Mott–Schottky intercept of a diode with an interfacial insulator

Model and conventions

A planar metal contact fills x < −t, an insulating layer fills −t < x < 0, and an n-type semiconductor fills x > 0. The layer has permittivity εᵢ, and the semiconductor has permittivity ε along x. Both are absolute permittivities (dielectric constant times ε₀), independent of field and of measuring frequency. The elementary charge q is positive, k is Boltzmann's constant and T is the temperature. Charges and capacitances are per unit area.

The bias V is applied to the metal relative to an ohmic back contact, so reverse bias is negative. The electrostatic potential φ(x) is zero in the neutral bulk, and the band bending ψ = −φ(0) is positive in depletion. The flat-band voltage V_FB is the bias at which the field vanishes throughout, so the metal sits at the potential φ(−t) = V − V_FB. We take V_FB > 0. The semiconductor is then depleted at zero bias, and V_FB is the total built-in voltage across layer and semiconductor together.

The capacitance is the differential one, C = dQ_M/dV, where Q_M is the charge on the metal. The Mott–Schottky plot is the graph of 1/C² against V. Its intercept V₀ is the bias at which the extrapolated straight line reaches 1/C² = 0.

We use five premises.

A. Neither the layer nor its interface with the semiconductor holds traps or net fixed charge. Bound charge from spontaneous or piezoelectric polarization counts as fixed charge. Problem 6 relaxes this premise.

B. The donors are fully ionized and have a uniform density N. There are no acceptors and no holes. Problem 5 lets N vary with depth.

C. No current crosses the layer. The electrons in the semiconductor share the Fermi level of the back contact and follow the measuring signal without delay.

D. The semiconductor is empty of electrons for 0 < x < W and neutral for x > W, with W > 0. This is the depletion approximation, which Problem 7 replaces by Fermi–Dirac statistics.

E. The "bare diode" used for comparison has t = 0 and the same N, ε and V_FB as the diode with the layer.

Problem 1. How the voltage divides

Find the field and the potential for a given depletion width W, and relate W to the bias.

Solution. In the depleted region Poisson's equation reads d²φ/dx² = −qN/ε. Both φ and the field E = −dφ/dx vanish at x = W, so

  E(x) = −qN(W − x)/ε,   φ(x) = −qN(W − x)²/(2ε).

The field points toward the metal. The semiconductor holds the charge Q = qNW, and its band bending is

  ψ = qNW²/(2ε).   (1)

By premise A the electric displacement is continuous at x = 0 and constant across the layer. The field in the layer is therefore −Q/εᵢ, and the metal carries Q_M = −Q. From x = 0 to the metal the potential falls by

  Vᵢ = Qt/εᵢ = qNWδ/ε,   with δ = εt/εᵢ.   (2)

The length δ is the thickness of semiconductor that has the same capacitance as the layer: Cᵢ = εᵢ/t = ε/δ. Since φ(−t) = −ψ − Vᵢ, the bias and the depletion width are related by

  V_FB − V = ψ + Vᵢ = (qN/(2ε))(W² + 2Wδ).   (3)

The two voltages stand in the ratio Vᵢ/ψ = 2δ/W. The factor 2 arises because the field is constant in the layer, whereas it falls linearly to zero across the depleted region.

Problem 2. The capacitance

Find C as a function of W, and express it through the capacitances of the layer and of the depleted region.

Solution. Let a small change of bias move the depletion edge by dW. The charge on the metal changes by dQ_M = −qN dW. Differentiating (3) gives dV = −(qN/ε)(W + δ) dW. The ratio of the two is

  C = ε/(W + δ),   or   1/C = W/ε + 1/Cᵢ.   (4)

The depleted region and the layer thus act as two capacitors in series. The width W in (4) is the one that solves (3), so it depends on the thickness of the layer as well as on the bias.

Problem 3. Slope and intercept

(a) Eliminate W to find 1/C² as a function of V, and compare with the bare diode.
(b) Adding 1/Cᵢ to the reciprocal capacitance of the bare diode at the same bias gives a curved plot. Find the mistake in that procedure.

Solution. (a) Equation (4) contains W + δ, so we complete the square in (3) with W² + 2Wδ = (W + δ)² − δ²:

  V_FB + V_δ − V = qN(W + δ)²/(2ε),   (5)

where

  V_δ = qNδ²/(2ε) = qNεt²/(2εᵢ²) = qεN/(2Cᵢ²).   (6)

By (4), (W + δ)² = ε²/C². Inserting this in (5) gives

  1/C² = 2(V₀ − V)/(qεN),   with V₀ = V_FB + V_δ.   (7)

The plot is a straight line of slope −2/(qεN). This slope contains neither t nor εᵢ, so it equals that of the bare diode and yields the true donor density. The intercept of the bare diode is V_FB, and the layer raises it by V_δ = qNδ²/(2ε). Both V_FB and V_δ are positive, so the magnitude of the intercept grows. The shift is proportional to the doping and to the square of t/εᵢ.

The end of the line gives a second route to (6). As V approaches V_FB, the width W goes to zero and 1/C² goes to 1/Cᵢ², which is above the axis. A line of slope −2/(qεN) needs a further voltage qεN/(2Cᵢ²) to descend from there to zero, and this is V_δ. The intercept corresponds formally to W = −δ, so it is a point of the extrapolated line and no state of the diode.

(b) At the bias V the bare diode has the depletion width W_b = √[2ε(V_FB − V)/(qN)] and the capacitance C_b = ε/W_b. The proposed procedure gives 1/C² = (W_b + δ)²/ε². The derivative of this expression with respect to V is −[2/(qεN)](1 + δ/W_b), which varies with bias.

The mistake is to keep W_b as the depletion width. The layer takes the voltage Vᵢ away from the semiconductor, and the depleted region shrinks. Equation (5) says that (W + δ)² = W_b² + δ², or

  W = √(W_b² + δ²) − δ,   1/C² = 1/C_b² + 1/Cᵢ².   (8)

To first order in δ, the depleted region shrinks by the same length δ that the layer adds in (4). The change of 1/C at fixed bias therefore begins at second order. At equal bias it is the squares of the reciprocal capacitances that add, and the whole line moves up by the constant 1/Cᵢ².

Problem 4. The intercept and the band bending at zero bias

Let ψ₀ be the band bending at V = 0. Express V₀ through ψ₀ and V_δ, and invert the relation.

Solution. Let W₀ be the depletion width at zero bias. Equations (1), (6) and (5) show that √ψ₀, √V_δ and √V₀ are W₀, δ and W₀ + δ, each multiplied by the same factor √[qN/(2ε)]. Hence

  √V₀ = √ψ₀ + √V_δ,   ψ₀ = (√V₀ − √V_δ)².   (9)

Squaring the first form gives

  V₀ = ψ₀ + 2√(ψ₀V_δ) + V_δ.

By (2), the middle term is the voltage Vᵢ across the layer at zero bias, so the first two terms add up to V_FB. The three voltages are ordered as ψ₀ < V_FB < V₀.

The reference of the shift therefore matters. The intercept exceeds the total built-in voltage by V_δ, which is of second order in t. It exceeds the band bending by Vᵢ + V_δ, which begins at first order in t. Subtracting V_δ from an intercept gives V_FB, and (9) is needed to obtain ψ₀.

Problem 5. What a doping profile shows

Let the donor density be a positive function N(x). Define the apparent depth and the apparent density by

  x_app = ε/C,   N_app = −2/[qε d(1/C²)/dV].

Find how the layer affects them. Then decide whether the slope and intercept of one uniformly doped diode can reveal the layer.

Solution. The donors between x and x + dx carry the charge qN(x) dx. Their field runs to the metal through a thickness x of semiconductor and through the layer, so they contribute the voltage qN(x)(x + δ) dx/ε. Summing over the depleted region gives

  V_FB − V = (q/ε) ∫ N(x)(x + δ) dx,   Q = q ∫ N(x) dx,

with both integrals running from 0 to W. A displacement dW of the edge gives dV = −(q/ε)N(W)(W + δ) dW and dQ_M = −qN(W) dW. Their ratio is again C = ε/(W + δ). It follows that d(1/C²) = 2(W + δ) dW/ε², and so d(1/C²)/dV = −2/[qεN(W)]. The two definitions then yield

  N_app = N(W),   x_app = W + δ.   (10)

The densities are correct, and the profile is displaced rigidly to greater depth by δ.

For uniform N the displaced profile is as flat as the true one. By (7), two diodes with equal N and ε and equal sums V_FB + V_δ have the same C(V) at every bias at which both are depleted. The slope and intercept of one line therefore cannot separate V_FB from V_δ. The separation needs further information, such as the value of t/εᵢ (Problem 8) or a second thickness (Problem 9).

Problem 6. Why the layer has to be free of charge

Place a fixed sheet charge Q_f at x = 0, and let V_FB keep the value it has without that sheet. Find the new intercept.

Solution. The layer now carries the field of the charge Q + Q_f, so Vᵢ = (Q + Q_f)t/εᵢ. Equation (3) holds with V_FB replaced by V_FB − Q_f t/εᵢ. Since Q_f does not respond to the bias, (4) is unchanged, and the steps of Problem 3 give the same slope with

  V₀ = V_FB − Q_f t/εᵢ + V_δ.   (11)

The new term is linear in t and has the sign opposite to that of Q_f. Because t/εᵢ = δ/ε, a positive sheet charge Q_f = qNδ/2 cancels V_δ. Equation (6) describes the whole shift to within a small fraction of itself when |Q_f| ≪ qNδ/2.

Problem 7. Mobile electrons and degenerate doping

Restore premise A and drop premise D. Let the electrons occupy one parabolic, spin-degenerate conduction band of effective mass m*, with Fermi–Dirac statistics. Show that the shift V_δ survives, and connect the intercept with the barrier height.

Solution. We use the normalized Fermi–Dirac integrals

  F(j, y) = [1/Γ(j + 1)] ∫ z^j dz/[1 + exp(z − y)],

with z running from 0 to ∞. They obey dF(j, y)/dy = F(j − 1, y). Dropping the 1 in the denominator shows that F(j, y) < exp(y).

Let η = (E_F − E_C)/kT be the reduced distance of the Fermi level above the conduction-band edge in the bulk. Neutrality fixes it through

  N = N_C F(1/2, η),   N_C = 2[m*kT/(2πħ²)]^(3/2).   (12)

Where the local band bending is u = −φ, the electron density is n(u) = N_C F(1/2, η − qu/kT). Poisson's equation becomes d²u/dx² = q(N − n)/ε. We multiply it by du/dx and integrate from the bulk, where u and du/dx vanish, to the interface, where u = ψ and du/dx = −Q/ε. With the integral taken over u from 0 to ψ, the result is

  Q² = 2qε ∫ (N − n) du = 2qεN(ψ − V_e + r),   (13)

where

  V_e = (kT/q) F(3/2, η)/F(1/2, η),
  r = (kT/q) F(3/2, η − qψ/kT)/F(1/2, η).   (14)

The constant V_e accounts for the electrons that spill into the edge of the depleted region. For η → −∞ it tends to kT/q.

We now define W as Q/(qN), so that (13) reads ψ = qNW²/(2ε) + V_e − r. Differentiating the integral form of (13) gives Q dQ/dψ = qεN(1 − s), where s = n(ψ)/N is the relative electron density at the interface. Hence dψ/dQ = W/[ε(1 − s)]. Equation (2) follows from Gauss's law and still holds. Adding the voltage and the reciprocal capacitance of the layer gives

  V_FB − V_e + r − V = (qN/(2ε))(W² + 2Wδ),
  1/C = [W/(1 − s) + δ]/ε.   (15)

The inequality F(j, y) < exp(y) shows that s and qr/kT are both smaller than

  B = exp(η − qψ/kT)/F(1/2, η).   (16)

We restrict the bias to the range in which B ≪ 1 and drop r and s. Equations (15) then become (3) and (4), with V_FB replaced by V_FB − V_e. The line (7) keeps its slope, and its intercept is

  V₀ = V_FB − V_e + V_δ.   (17)

The term V_e is a property of the bulk and is the same for the bare diode. The layer therefore raises the intercept by V_δ at any degree of degeneracy. Equation (8) also carries over, with V_FB − V_e in place of V_FB in W_b.

Let qΦ be the flat-band barrier, the height of the conduction-band edge of the semiconductor at x = 0 above the Fermi level of the metal at V = V_FB. The Fermi level of the metal lies qV below E_F, so qΦ = qV_FB − ηkT. Combining this with (17) gives

  Φ = V₀ + V_e − ηkT/q − V_δ.   (18)

Problem 8. Metal on heavily doped n-GaN with a thin SiNₓ layer

A contact on n-type GaN with N = 10¹⁹ cm⁻³ has a SiNₓ interlayer of thickness t = 3 nm and is held at T = 300 K. The c axis is normal to the contact. Use the compiled static dielectric constant along c, ε/ε₀ = 10.4 (Ioffe Institute), and the compiled band gap E_g = 3.44 eV (Wing 2021).

The assumed parameters of the model are εᵢ/ε₀ = 7 for the nitride, m* = 0.2 times the free-electron mass, and Φ = 1.0 V. Premises A, B, C and E are assumed as well, including zero net polarization charge at the interface. Results that rest on these assumptions belong to the model diode.

(a) Find the slope and the shift of the intercept.
(b) Find the intercept with and without the layer, and the error in Φ if the layer is overlooked.
(c) Tabulate the state of the diode from zero bias to −2 V, and check the conditions of the derivation.
(d) Find the shift at N = 10¹⁷ cm⁻³, and for both dopings the thickness at which the shift reaches 10 mV.

Solution. (a) The equivalent thickness is δ = εt/εᵢ = 4.46 nm, and the capacitance of the layer is Cᵢ = 2.07 µF/cm². With or without the layer, the slope is

  −2/(qεN) = −1.356 cm⁴/(µF² V).

Equation (6) gives the shift

  V_δ = qNδ²/(2ε) = 173 mV.

(b) Equation (12) gives N_C = 2.24 × 10¹⁸ cm⁻³ and η = 2.98. The Fermi level lies inside the conduction band, with ηkT/q = 77.1 mV. Equation (14) gives V_e = 44.7 mV, compared with kT/q = 25.9 mV. The shift V_δ is larger than either of the two statistical terms in (18).

The flat-band voltage is V_FB = Φ + ηkT/q = 1.077 V. By (17), the intercept is 1.032 V for the bare diode and 1.205 V with the layer. Using (18) without its last term would return a barrier of 1.173 V, too high by 17.3 percent. The same plot would be straight and would give the correct doping, so neither check would expose the error.

(c) At each bias we take W = √[2ε(V₀ − V)/(qN)] − δ and ψ = qNW²/(2ε) + V_e. The voltage Vᵢ follows from (2) and C from (4). The last two columns are in cm⁴/µF².

  V (V) | W (nm) | ψ (V) | Vᵢ (V) | 1/C² | 1/C_b²
  0 | 7.31 | 0.510 | 0.567 | 1.634 | 1.399
  −1 | 11.46 | 1.188 | 0.889 | 2.989 | 2.755
  −2 | 14.74 | 1.934 | 1.143 | 4.345 | 4.111

Apart from rounding, ψ + Vᵢ equals V_FB − V in every row, and the last two columns differ by 1/Cᵢ² = 0.234 cm⁴/µF², as (8) requires. At zero bias the layer takes more than half of the built-in voltage. By (10), a depth profile would place the zero-bias depletion edge at 11.77 nm instead of 7.31 nm.

The bound (16) is largest where ψ is smallest, at zero bias. There B is smaller than 10⁻⁶, so r and s can be dropped over the whole range. As a check, we integrate (13) numerically with both terms retained and differentiate the charge at two values of ψ within this range. The line through these two values of 1/C² has the intercept 1.205 V, in agreement with (17).

The two Mott–Schottky lines in the figure run parallel: at N = 10¹⁹ cm⁻³ and T = 300 K, the 3 nm layer lifts the line of the bare diode by 1/Cᵢ² = 0.234 cm⁴/µF² and so moves its intercept up by V_δ = 173 mV. The two points from the numerical check fall on the line of the diode with the layer. At forward bias the lines are extrapolated through 1/C² = 0 to show the intercepts, 1.032 V and 1.205 V.

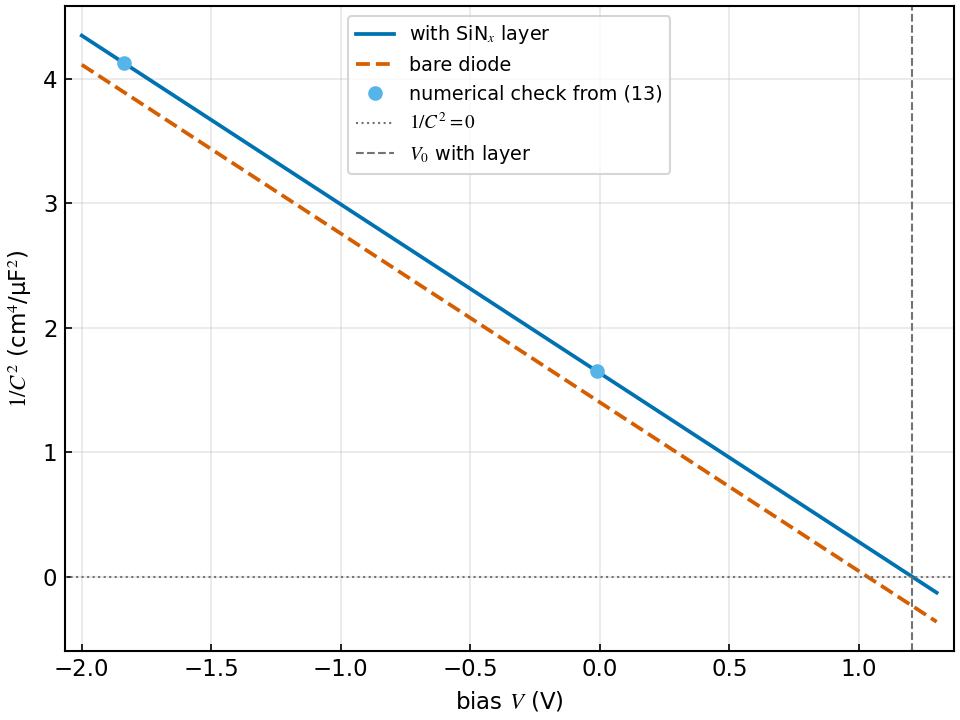

The valence-band edge comes closest to E_F at the interface at −2 V. It then lies E_g + ηkT − qψ = 1.58 eV below E_F, or 61 kT, which is consistent with leaving out holes. By Problem 6, treating the interface as free of charge requires a net density of fixed elementary charges much smaller than Nδ/2 = 2.2 × 10¹² cm⁻².

(d) The shift is proportional to N, so at 10¹⁷ cm⁻³ the same layer gives 1.73 mV. Solving (6) for the thickness that produces a shift ΔV gives

  t = εᵢ√[2ΔV/(qεN)].

For ΔV = 10 mV this is 7.22 nm at the lower doping and 0.722 nm at 10¹⁹ cm⁻³.

Problem 9. Recovering the barrier from two SiNₓ thicknesses

Two model diodes on the GaN of Problem 8 have nitride layers of thickness t₁ = 2 nm and t₂ = 4 nm. Both plots have the slope found in Problem 8, and their intercepts, made up for this exercise, are V₀₁ = 1.11 V and V₀₂ = 1.34 V. Treat εᵢ and Φ as unknown but common to both diodes, and keep the other premises. Find εᵢ and Φ, and find the error made by extrapolating the intercepts linearly in t.

Solution. The common slope fixes N, so η and V_e keep their values from Problem 8. Equations (6) and (17) make the intercept a linear function of t²:

  V₀ = a + bt²,   a = V_FB − V_e,   b = qNε/(2εᵢ²).

The two readings give

  b = (V₀₂ − V₀₁)/(t₂² − t₁²) = 19.2 mV/nm²,
  a = V₀₁ − bt₁² = 1.03 V.

The coefficient b yields εᵢ = √[qNε/(2b)], which corresponds to a dielectric constant of 7.0. The shifts of the two diodes are bt₁² = 77 mV and bt₂² = 307 mV.

A straight line through the two intercepts plotted against t would have the slope b(t₁ + t₂). It would reach t = 0 at a − bt₁t₂, which is too low by 153 mV. The extrapolation in t² reaches a, the intercept of the bare diode, and (18) with V_δ = 0 then gives the flat-band barrier of the model contact:

  Φ = a + V_e − ηkT/q = 1.00 V.